# Stokes phase and the adiabatic-impulse transfer matrix

## Premises and conventions

Two diabatic states $|1\rangle=(1,0)^T$ and $|2\rangle=(0,1)^T$ have an energy difference that grows linearly in time and a constant real coupling:

$$
H(t)=\tfrac12\left(vt\,\sigma_z+\Delta\,\sigma_x\right),\qquad v>0,\quad \Delta>0 .
$$

The state obeys $i\hbar\,\partial_t\psi=H\psi$. Define the dimensionless time and the adiabaticity parameter

$$
\tau=t\sqrt{v/\hbar},\qquad \delta=\frac{\Delta^2}{4\hbar v}.
$$

Since $\Delta/\sqrt{\hbar v}=2\sqrt\delta$, the amplitudes $a,b$ of $|1\rangle,|2\rangle$ satisfy

$$
i a'=\tfrac{\tau}{2}a+\sqrt\delta\,b,\qquad
i b'=\sqrt\delta\,a-\tfrac{\tau}{2}b, \tag{1}
$$

where a prime means $d/d\tau$. The aim is to write the passage from large negative to large positive $\tau$ as free adiabatic evolution interrupted at $\tau=0$ by one constant unitary matrix.

## The adiabatic basis and the definition of the matrix

Let $\Omega=\sqrt{\tau^2+4\delta}$ and let $\theta\in(0,\pi)$ be given by $\cos\theta=\tau/\Omega$, $\sin\theta=2\sqrt\delta/\Omega$. The dimensionless Hamiltonian has eigenvalues $\pm\Omega/2$, with eigenvectors

$$
|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}. \tag{2}
$$

They are real and continuous in $\tau$. Hence $\langle\pm|\partial_\tau|\pm\rangle=0$, and the phase of free adiabatic evolution is purely dynamical. Define

$$
\zeta(\tau)=\int_0^\tau\tfrac12\Omega(s)\,ds ,
$$

which is odd in $\tau$. Write $\psi=x_+e^{-i\zeta}|+\rangle+x_-e^{i\zeta}|-\rangle$. From $|+\rangle'=\frac{\theta'}2|-\rangle$ and $|-\rangle'=-\frac{\theta'}2|+\rangle$ the Schrödinger equation becomes

$$
x_+'=\tfrac{\theta'}{2}\,e^{2i\zeta}x_-,\qquad
x_-'=-\tfrac{\theta'}{2}\,e^{-2i\zeta}x_+,\qquad
\theta'=-\frac{2\sqrt\delta}{\tau^2+4\delta}. \tag{3}
$$

The norm of $x$ is conserved, so its total change beyond a time $T>0$ is bounded by

$$
\int_T^\infty\frac{|\theta'|}{2}\,d\tau\le\int_T^\infty\frac{\sqrt\delta}{\tau^2}\,d\tau=\frac{\sqrt\delta}{T}.
$$

The same bound holds before $-T$. Therefore $x$ has limits at both ends, and a unitary matrix $N$ exists with $x(+\infty)=N\,x(-\infty)$. Let $S$ be the evolution matrix from $-T$ to $T$ in the basis $(|+\rangle,|-\rangle)$. Because $\zeta(-T)=-\zeta(T)$,

$$
S\simeq e^{-i\zeta(T)\sigma_z}\,N\,e^{-i\zeta(T)\sigma_z}, \tag{4}
$$

where $\simeq$ means that the difference vanishes as $T\to\infty$. The two outer factors are free adiabatic evolution before and after the crossing. It remains to find $N$ from the solution of (1).

## Solution starting at the crossing

Differentiate the first equation of (1) and eliminate $b$ with both equations:

$$
a''+\left(\tfrac{\tau^2}{4}+\delta+\tfrac i2\right)a=0 .
$$

The substitution $a=e^{-i\tau^2/4}f$ gives $f''-i\tau f'+\delta f=0$. With $s=i\tau^2/2$ this is Kummer's equation,

$$
s\,\frac{d^2f}{ds^2}+\left(\tfrac12-s\right)\frac{df}{ds}-\tfrac{i\delta}{2}f=0 .
$$

Let $M(\alpha,\beta,s)$ denote Kummer's function, with $M(\alpha,\beta,0)=1$. The solution of (1) with $a(0)=1$, $b(0)=0$ has $a'(0)=0$, so it is the even solution

$$
A(\tau)=e^{-i\tau^2/4}M\!\left(\tfrac{i\delta}2,\tfrac12,\tfrac{i\tau^2}2\right).
$$

Its second component follows from $\sqrt\delta\,b=ia'-\tau a/2$ and $dM(\alpha,\beta,s)/ds=(\alpha/\beta)M(\alpha+1,\beta+1,s)$:

$$
B(\tau)=-i\sqrt\delta\,\tau\,e^{-i\tau^2/4}M\!\left(1+\tfrac{i\delta}2,\tfrac32,\tfrac{i\tau^2}2\right).
$$

This function is odd. If $(a,b)$ solves (1), complex conjugation shows that $(-b^*,a^*)$ solves it as well. The evolution matrices from time zero are therefore

$$
U(\tau,0)=\begin{pmatrix}A&-B^*\\B&A^*\end{pmatrix},\qquad
U(-\tau,0)=\begin{pmatrix}A&B^*\\-B&A^*\end{pmatrix},
$$

with $A$ and $B$ taken at $\tau$, and unitarity gives $|A|^2+|B|^2=1$. The complete passage is $U(T,-T)=U(T,0)\,U(-T,0)^\dagger$. Multiplication yields

$$
U(T,-T)=\begin{pmatrix}|A|^2-|B|^2&-2AB^*\\2BA^*&|A|^2-|B|^2\end{pmatrix}_{\tau=T}. \tag{5}
$$

## Behaviour far from the crossing

For $y\to+\infty$ the standard asymptotic form of Kummer's function is

$$
M(\alpha,\beta,iy)\simeq\Gamma(\beta)\left[\frac{e^{i\pi\alpha/2}y^{-\alpha}}{\Gamma(\beta-\alpha)}+\frac{e^{iy}(e^{i\pi/2}y)^{\alpha-\beta}}{\Gamma(\alpha)}\right],
$$

each term carrying a relative correction of order $1/y$. Put $y=T^2/2$.

In $A$, the first term has constant modulus and the second falls as $y^{-1/2}$. Thus

$$
A\simeq\frac{\sqrt\pi\,e^{-\pi\delta/4}}{\Gamma(\frac12-\frac{i\delta}2)}\,y^{-i\delta/2}e^{-iT^2/4}. \tag{6}
$$

In $B$, the first term falls as $y^{-1}$ and the second as $y^{-1/2}$. The prefactor $T=\sqrt{2}\sqrt{y}$ makes the second term finite and leaves the first to vanish. With $\Gamma(\frac32)=\sqrt\pi/2$ and $-i\,e^{-i\pi/4}=e^{-3i\pi/4}$,

$$
B\simeq\sqrt{\frac{\pi\delta}{2}}\;\frac{e^{-\pi\delta/4}e^{-3i\pi/4}}{\Gamma(1+\frac{i\delta}2)}\,y^{i\delta/2}e^{iT^2/4}. \tag{7}
$$

**Diagonal elements.** The identity $|\Gamma(\frac12+iu)|^2=\pi/\cosh\pi u$, taken at $u=\delta/2$, gives

$$
|A|^2\to e^{-\pi\delta/2}\cosh\frac{\pi\delta}2=\frac{1+e^{-\pi\delta}}2 .
$$

Since $|A|^2-|B|^2=2|A|^2-1$, the diagonal elements of (5) tend to $e^{-\pi\delta}=\sqrt P$, where

$$
P=e^{-2\pi\delta}=\exp\left(-\frac{\pi\Delta^2}{2\hbar v}\right). \tag{8}
$$

**Off-diagonal elements.** The duplication formula for the gamma function gives

$$
\Gamma\!\left(\tfrac12+\tfrac{i\delta}2\right)\Gamma\!\left(1+\tfrac{i\delta}2\right)=2^{-i\delta}\sqrt\pi\,\Gamma(1+i\delta).
$$

Insert it into the product of $A^*$ and $B$ and use $y=T^2/2$:

$$
2BA^*\simeq\frac{\sqrt{2\pi\delta}\,e^{-\pi\delta/2}}{\Gamma(1+i\delta)}
\exp\left[i\left(\frac{T^2}{2}+2\delta\ln T-\frac{3\pi}4\right)\right]. \tag{9}
$$

With $|\Gamma(1+i\delta)|^2=\pi\delta/\sinh\pi\delta$ the squared modulus is $2\sinh(\pi\delta)\,e^{-\pi\delta}=1-P$, as unitarity requires. The phase of $1/\Gamma(1+i\delta)$ is $\arg\Gamma(1-i\delta)$. Here $\arg\Gamma(1-i\delta)$ is the continuous branch that vanishes at $\delta=0$.

## Separating the dynamical phase

The integral for $\zeta$ is elementary:

$$
\zeta(T)=\frac T4\sqrt{T^2+4\delta}+\delta\,\operatorname{arsinh}\frac{T}{2\sqrt\delta}. \tag{10}
$$

For large $T$ the first term tends to $T^2/4+\delta/2$ and the second to $\delta\ln(T/\sqrt\delta)$, up to terms that vanish. Hence

$$
2\zeta(T)\simeq\frac{T^2}{2}+2\delta\ln T+\delta-\delta\ln\delta ,
$$

or equivalently

$$
\frac{T^2}{2}+2\delta\ln T\simeq\delta(\ln\delta-1)+2\zeta(T).
$$

All terms that grow with $T$ in (9) thus belong to the dynamical phase. Define the Stokes phase as

$$
\boxed{\;\varphi_S=\frac\pi4+\delta(\ln\delta-1)+\arg\Gamma(1-i\delta)\;} \tag{11}
$$

Since $-\frac{3\pi}4=\frac\pi4-\pi$, equation (9) becomes

$$
U_{21}\simeq-\sqrt{1-P}\,e^{i(2\zeta+\varphi_S)},\qquad
U_{12}=-U_{21}^*\simeq\sqrt{1-P}\,e^{-i(2\zeta+\varphi_S)} .
$$

## The transfer matrix

The angle $\theta$ runs from $\pi$ to $0$. By (2) the adiabatic states therefore change from $\tau\to-\infty$ to $\tau\to+\infty$ as follows:

$$
|+\rangle:\ |2\rangle\to|1\rangle,\qquad
|-\rangle:\ -|1\rangle\to|2\rangle .
$$

The elements $S_{jk}=\langle j(T)|U|k(-T)\rangle$ are then

$$
S_{++}\simeq U_{12},\qquad S_{+-}\simeq-U_{11},\qquad S_{-+}\simeq U_{22},\qquad S_{--}\simeq-U_{21}.
$$

Removing the factors $e^{-i\zeta\sigma_z}$ on both sides, as (4) prescribes, cancels $2\zeta$ in the diagonal and leaves the off-diagonal elements unchanged. The result is

$$
\boxed{\;N=\begin{pmatrix}\sqrt{1-P}\,e^{-i\varphi_S}&-\sqrt P\\\sqrt P&\sqrt{1-P}\,e^{i\varphi_S}\end{pmatrix}\;} \tag{12}
$$

in the order $(|+\rangle,|-\rangle)$. Reversing the sign of one adiabatic vector at all times reverses both off-diagonal signs and leaves $\varphi_S$ unchanged.

**Sudden limit.** For $\delta\to0$ both $\delta\ln\delta$ and $\arg\Gamma(1-i\delta)$ vanish, so $\varphi_S\to\pi/4$. The diagonal elements that carry this phase vanish too, because $P\to1$.

**Adiabatic limit.** For large $\delta$, Stirling's series gives

$$
\arg\Gamma(1-i\delta)=-\delta\ln\delta+\delta-\frac\pi4+O(\delta^{-1}).
$$

Hence $\varphi_S\to0$. Together with $P\to0$ this turns $N$ into the unit matrix, and (4) reduces to free adiabatic evolution.

The Stokes phase falls steadily from near $\pi/4$ towards zero as the passage becomes more adiabatic, and at $\delta=1$ it is already down to 0.087 rad. The curve shows (11) against $\delta$ on a logarithmic axis, with the sudden limit as a horizontal line; no other parameter enters.

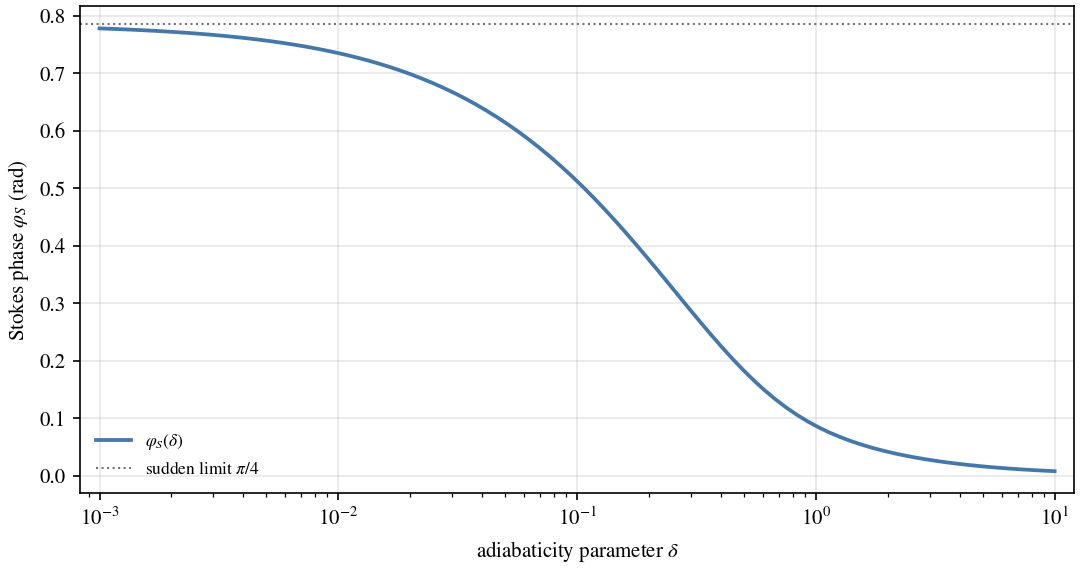

**Where the phase enters.** If the system arrives in a single adiabatic state, the final populations are $P$ and $1-P$, independent of $\varphi_S$. Now let it arrive in an equal superposition $x(-\infty)=(1,e^{i\eta})^T/\sqrt2$. The first row of (12) gives the final population of $|+\rangle$:

$$
W_+=\tfrac12\left|\sqrt{1-P}\,e^{-i\varphi_S}-\sqrt P\,e^{i\eta}\right|^2
=\tfrac12-\sqrt{P(1-P)}\,\cos(\eta+\varphi_S). \tag{13}
$$

The Stokes phase shifts the interference pattern as a function of $\eta$.

## Numerical illustration: two tilted minibands of a semiconductor superlattice

Consider a model electron of effective mass $\mu$ in a superlattice potential $V(z)=\Delta\cos Gz$ with $G=2\pi/d$. An electric field of strength $\mathcal E$ exerts the force $f=e\mathcal E$ along $+z$, so that

$$
H=\frac{p^2}{2\mu}+V(z)-fz .
$$

The model keeps two plane waves:

$$
\psi=c_1e^{ik(t)z}+c_2e^{i[k(t)-G]z},\qquad k(t)=\frac G2+\frac{ft}\hbar .
$$

The time derivative of the exponentials cancels the term $-fz$. The potential couples the two waves with matrix element $\Delta/2$. With $\kappa=k-G/2$ their kinetic energies differ by

$$
\frac{\hbar^2}{2\mu}\left[\left(\kappa+\tfrac G2\right)^2-\left(\kappa-\tfrac G2\right)^2\right]=\frac{\hbar^2\kappa G}{\mu}=vt,\qquad v=\frac{\hbar Gf}{\mu}.
$$

Their mean energy multiplies both amplitudes by the same phase factor and drops out of all populations. What remains is the Hamiltonian of the first section. The states $|+\rangle$ and $|-\rangle$ are the upper and lower miniband states, and $\Delta$ is the minigap at the zone boundary.

Take the assumed parameters $d=$ 10 nm, $\mu=$ 0.07 $m_e$ and $\Delta=$ 15 meV, and a field of 5000 V/cm. The formulas above give:

| Quantity | Value |
|---|---|
| sweep rate $v$ | 520 meV/ps |
| adiabaticity parameter $\delta$ | 0.164 |
| interband probability $P$ | 0.356 |
| Stokes phase $\varphi_S$ | 0.417 rad |

Let the electron approach the zone boundary in an equal superposition of the two minibands with $\eta=\pi/2$. Equation (13) becomes

$$
W_+=\tfrac12+\sqrt{P(1-P)}\,\sin\varphi_S ,
$$

and the upper-miniband population after the passage is $W_+=$ 0.694. With $\varphi_S$ set to zero the same formula would give equal populations, so the whole deviation from them comes from the Stokes phase.

The two-wave model can also be evaluated over a finite part of the Bloch cycle. Let $\kappa$ run from $-G/4$ to $G/4$, which takes the time $\hbar G/(2f)=$ 414 fs. Use the functions $A$ and $B$ in (5), the eigenvectors (2) at the two end points, and the initial amplitudes $e^{i\zeta(T)}/\sqrt2$ and $i\,e^{-i\zeta(T)}/\sqrt2$ in the upper and lower miniband, which correspond to $\eta=\pi/2$. The resulting upper-miniband population is 0.693, compared with 0.694 from the transfer matrix.